# Supersymmetric WKB and its exactness for the Rosen–Morse and Eckart potentials

## Premises and conventions

A particle of constant mass $m$ moves in one dimension. A prime denotes $d/dx$, and

$$\eta=\frac{\hbar}{\sqrt{2m}} .$$

The real superpotential $W(x)$ has the dimension of the square root of an energy. It defines the operators

$$D=\eta\frac{d}{dx}+W,\qquad D^\dagger=-\eta\frac{d}{dx}+W$$

and the partner Hamiltonians $H_-=D^\dagger D$ and $H_+=DD^\dagger$. Multiplying out gives

$$H_\pm=-\eta^2\frac{d^2}{dx^2}+V_\pm,\qquad V_\pm=W^2\pm\eta W' .$$

Supersymmetry is taken to be unbroken: $W$ is negative towards the left end of the domain and positive towards the right end, and the solution of $D\psi_0=0$,

$$\psi_0\propto\exp\left(-\frac1\eta\int^x W\,dy\right),$$

is normalizable. Bound states are numbered $n=0,1,2,\dots$ for each Hamiltonian separately.

For $E>0$, the region $W^2<E$ is taken to be one interval $(x_1,x_2)$, with $W(x_1)=-\sqrt E$, $W(x_2)=+\sqrt E$ and $W'\neq0$ at both points.

## Exact pairing of the levels

Since $\langle\psi|H_-|\psi\rangle=\|D\psi\|^2\ge0$ and $D\psi_0=0$, the ground level of $H_-$ is $E_0^-=0$.

If $H_-\psi=E\psi$ with $E>0$, then $H_+(D\psi)=D(D^\dagger D\psi)=E\,D\psi$, and $\|D\psi\|^2=E\|\psi\|^2$ is nonzero. In the same way $D^\dagger$ maps eigenstates of $H_+$ back to $H_-$. A zero level of $H_+$ would require $D^\dagger\phi=0$, hence $\phi\propto1/\psi_0$, which is not normalizable. Therefore

$$E_{n+1}^-=E_n^+ .$$

## The quantization condition from WKB

The premise of this step is the leading-order WKB condition for a well with two simple turning points,

$$\int\sqrt{2m(E-V_\pm)}\,dx=\left(n+\tfrac12\right)\pi\hbar .$$

Keep $W$ and $E>0$ fixed and expand the left side to first order in $\hbar$. The endpoints move, but the integrand vanishes there, so they contribute nothing at this order:

$$\int\sqrt{2m(E-V_\pm)}\,dx=\int_{x_1}^{x_2}\sqrt{2m(E-W^2)}\,dx\mp\frac{\hbar}{2}\int_{x_1}^{x_2}\frac{W'\,dx}{\sqrt{E-W^2}}+\dots$$

The last integral is elementary:

$$\int_{x_1}^{x_2}\frac{W'\,dx}{\sqrt{E-W^2}}=\left[\arcsin\frac{W}{\sqrt E}\right]_{x_1}^{x_2}=\pi .$$

The correction is thus $+\pi\hbar/2$ for $V_-$ and $-\pi\hbar/2$ for $V_+$. Moving it to the right side gives the supersymmetric WKB (SWKB) conditions

$$\int_{x_1}^{x_2}\sqrt{2m(E-W^2)}\,dx=\begin{cases}n\pi\hbar & \text{for }V_-,\\(n+1)\pi\hbar & \text{for }V_+.\end{cases}$$

Two exact properties follow.

- **Ground level.** The integral is positive for $E>0$ and zero for $E=0$. For $V_-$ and $n=0$ the condition gives $E=0$, the exact ground level.
- **Pairing.** Level $n+1$ of $V_-$ and level $n$ of $V_+$ obey the same equation, so the approximation preserves $E_{n+1}^-=E_n^+$.

## Shape invariance and the exact spectrum

Let $W(x,a)$ depend on a parameter $a$. The potentials are translationally shape invariant if

$$W^2(x,a)+\eta W'(x,a)=W^2(x,a+\eta)-\eta W'(x,a+\eta)+g(a+\eta)-g(a).$$

They are called conventional here if $W(x,a)$ and $g(a)$ do not contain $\hbar$ explicitly and the identity holds for every sufficiently small $\eta$ as well as for the actual one.

The identity states that $H_+(a)=H_-(a+\eta)+g(a+\eta)-g(a)$. Combined with the pairing of levels,

$$E_n^-(a)=E_{n-1}^-(a+\eta)+g(a+\eta)-g(a).$$

Put $a_n=a+n\eta$ and let supersymmetry be unbroken for all parameters from $a$ to $a_n$. After $n$ steps the remaining term is $E_0^-(a_n)=0$, and the sum telescopes:

$$E_n^-(a)=g(a_n)-g(a).$$

## Proof that SWKB is exact for this class

The terms of first order in $\eta$ in the shape-invariance identity give $W'=2W\,\partial_aW-W'+dg/da$, or

$$W\,\frac{\partial W}{\partial a}+\frac12\frac{dg}{da}=W' .$$

Choose a fixed $c>a$. For $a\le b<c$ define

$$\mathcal E(b)=g(c)-g(b),\qquad J(b)=\int_{x_1}^{x_2}\sqrt{\mathcal E(b)-W^2(x,b)}\,dx .$$

Let $\mathcal E(b)>0$, and let the turning-point premises hold at each $b$. Differentiate with respect to $b$. The endpoint terms vanish with the integrand, and the inverse square roots that appear are integrable at simple turning points:

$$\frac{dJ}{db}=-\int_{x_1}^{x_2}\frac{\tfrac12\,dg/db+W\,\partial_bW}{\sqrt{\mathcal E-W^2}}\,dx=-\int_{x_1}^{x_2}\frac{W'\,dx}{\sqrt{\mathcal E-W^2}}=-\pi .$$

As $b\to c$, $\mathcal E\to0$. With the interval width staying bounded, $J\le\sqrt{\mathcal E}\,(x_2-x_1)\to0$. Integration from $a$ to $c$ then yields

$$\int_{x_1}^{x_2}\sqrt{g(c)-g(a)-W^2(x,a)}\,dx=\pi(c-a).$$

Set $c=a_n$ and multiply by $\sqrt{2m}$. Since $\sqrt{2m}\,\eta=\hbar$,

$$\int_{x_1}^{x_2}\sqrt{2m\left(E_n^--W^2\right)}\,dx=n\pi\hbar .$$

The exact levels satisfy the SWKB condition. Its left side increases strictly with $E$, so it has no other solution for the same $n$.

## Rosen–Morse and Eckart potentials

Let $d$ be a length, $\alpha=\eta/d$, $A>0$, and keep $B$ fixed. The two superpotentials are

$$W_{\rm RM}=A\tanh\frac xd+\frac BA\quad(-\infty<x<\infty),\qquad W_{\rm E}=-A\coth\frac xd+\frac BA\quad(x>0).$$

Using $\tanh^2=1-\mathrm{sech}^2$ and $\coth^2=1+\mathrm{csch}^2$, and writing $K(A)=A^2+B^2/A^2$,

$$V_\pm^{\rm RM}=K(A)-A(A\mp\alpha)\,\mathrm{sech}^2\frac xd+2B\tanh\frac xd,$$

$$V_\pm^{\rm E}=K(A)+A(A\pm\alpha)\,\mathrm{csch}^2\frac xd-2B\coth\frac xd .$$

Replacing $A$ by $A-\alpha$ in $V_-^{\rm RM}$, or by $A+\alpha$ in $V_-^{\rm E}$, reproduces the $x$-dependence of $V_+$. Both cases are therefore conventional, with $g=-K$ and

| Potential | $a$ | $A_n$ | Unbroken supersymmetry |
|---|---|---|---|
| Rosen–Morse | $-Ad$ | $A-n\alpha>0$ | $A_n^2>\lvert B\rvert$ |
| Eckart | $+Ad$ | $A+n\alpha$ | $A_n^2<B$ |

For Eckart, $A>\alpha$ is assumed and wave functions vanish at $x=0$. Regular states start as $x^{A/\alpha}$ for $V_-$ and as $x^{A/\alpha+1}$ for $V_+$. In $D\psi$ the terms of order $x^{A/\alpha-1}$ cancel, and $D^\dagger\phi$ starts no lower than $x^{A/\alpha}$, so both maps respect the boundary condition.

The remaining premises of the proof also hold:

1. $W'>0$ in both cases, so each turning point is simple.
2. $dK/dA=2(A^4-B^2)/A^3$. By the conditions in the table, $K$ decreases as the parameter moves from $A$ to $A_n$, hence $\mathcal E>0$.
3. At an end where $W$ stays finite, $W^2\ge K(A_b)-2|B|$, where $A_b$ is the value of $A$ at $b$. Since $K(A_n)>2|B|$ for $A_n^2\ne|B|$, $\mathcal E=K(A_b)-K(A_n)$ lies below $W^2$ at both ends, and both turning points exist.

SWKB thus gives the exact levels of both potentials:

$$E_n^-=A^2+\frac{B^2}{A^2}-A_n^2-\frac{B^2}{A_n^2}.$$

The integral theorem also solves the ordinary WKB condition for $V_-^{\rm RM}$. With $\tilde A=\sqrt{A(A+\alpha)}$, the function $E-V_-^{\rm RM}$ has the form $\mathcal E-\tilde W^2$, where $\tilde W=\tilde A\tanh(x/d)+B/\tilde A$. The theorem turns the condition into $\tilde A-q_n=(n+\tfrac12)\alpha$, and

$$E_n^{\rm WKB}=K(A)-K(q_n),\qquad q_n=\sqrt{A(A+\alpha)}-\left(n+\tfrac12\right)\alpha,$$

for $q_n>0$ and $q_n^2>|B|$.

## Numerical illustration: an asymmetric semiconductor well

Consider a model electron in a graded, asymmetric quantum well of Rosen–Morse form. The assumed parameters are an effective mass of 0.2 free-electron masses, $d=$ 3 nm, $A/\alpha=$ 4 and $B/\alpha^2=$ 2. The energy unit is

$$\alpha^2=\frac{\hbar^2}{2md^2},$$

which equals 21.2 meV. The condition $A_n^2>|B|$ holds for $n=0,1,2$. Energies are measured on the scale where the ground level of $V_-$ is zero.

| $n$ | SWKB and exact $E_n^-$ (meV) | Ordinary WKB (meV) |
|---|---|---|
| 0 | 0 | 4.63 |
| 1 | 144 | 147 |
| 2 | 238 | 240 |

Numerical quadrature of the SWKB integral at the two excited levels, divided by $\pi\hbar$, gives 1.0000 and 2.0000. Diagonalizing $H_-$ on a uniform grid of sinc functions gives 144 meV and 238 meV for the same levels. The lowest level of $H_+$, diagonalized separately, is 144 meV, equal to $E_1^-$ as the pairing requires. Ordinary WKB places all three levels of this model too high, while SWKB reproduces them.

Does the error of ordinary WKB disappear when $A/\alpha$ is increased? The plot shows the approximate minus the exact energy of the three lowest levels of $V_-^{\rm RM}$ against $A/\alpha$, with the mass fixed at 0.2 free-electron masses, $d=$ 3 nm and $B/\alpha^2=$ 2. Over this range the error grows for each level and is largest for the ground level, whereas the SWKB error is zero throughout.

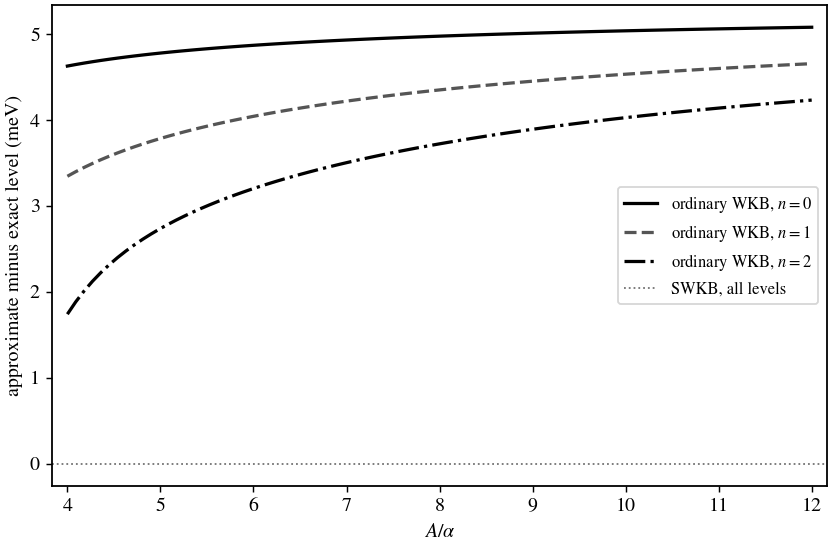

